# One magnetic axis or three

A magnet with a single special axis has energies that clearly tell "along" from "across". What is left of this preference when three such axes stand at right angles, as in a cube? The model here gives each axis a pair of electron levels, equal in energy and half filled. Spin-orbit coupling, of strength $\xi$, splits a pair in proportion to the component of the magnetization along its axis. The energies are free energies, in units of the thermal energy $k_BT$.

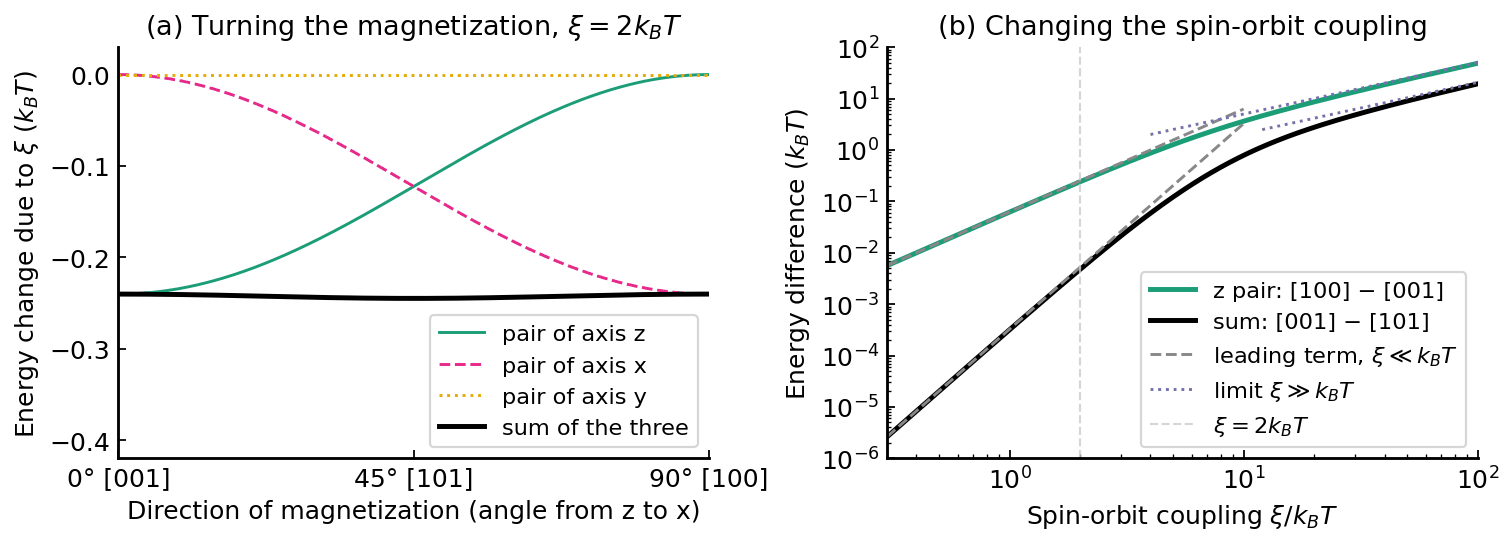

**One axis.** Follow the teal curve in (a). As the magnetization turns away from z, the splitting closes and the energy gain is lost. For weak coupling, the number of electrons that move to the lower level grows with the splitting, and so does the gain for each. The total gain therefore goes as the splitting squared, $\cos^2\theta$, where $\theta$ is the angle from z.

**Three axes.** The x pair gains as $\sin^2\theta$, while the y pair stays unsplit. Since $\cos^2\theta+\sin^2\theta=1$, the squares leave no preferred direction. Yet the black curve sags slightly in the middle. The lower level can't fill without limit, so a large splitting gains less than the square law promises. Sharing the splitting between two pairs is then slightly better than giving it all to one.

**Weaker coupling.** Panel (b) shows both preferences as energy differences. At the vertical line, divide the teal height by the black one: that is what the cube's cancellation costs. Halve $\xi$, and this factor becomes about four times larger, because teal falls as $\xi^2$ but black as $\xi^4$.

**Stronger coupling.** At the far right, the curves run nearly parallel. The lower levels are now practically full, and each pair gains in simple proportion to its splitting. But $\cos\theta+\sin\theta$ is not constant: it rises from 1 to $\sqrt2$ at 45°. The cube's preference therefore approaches $\sqrt2-1\approx0.41$ of the single axis's.

In a real metal only some electrons have levels this close to equal, so this last limit doesn't carry over directly.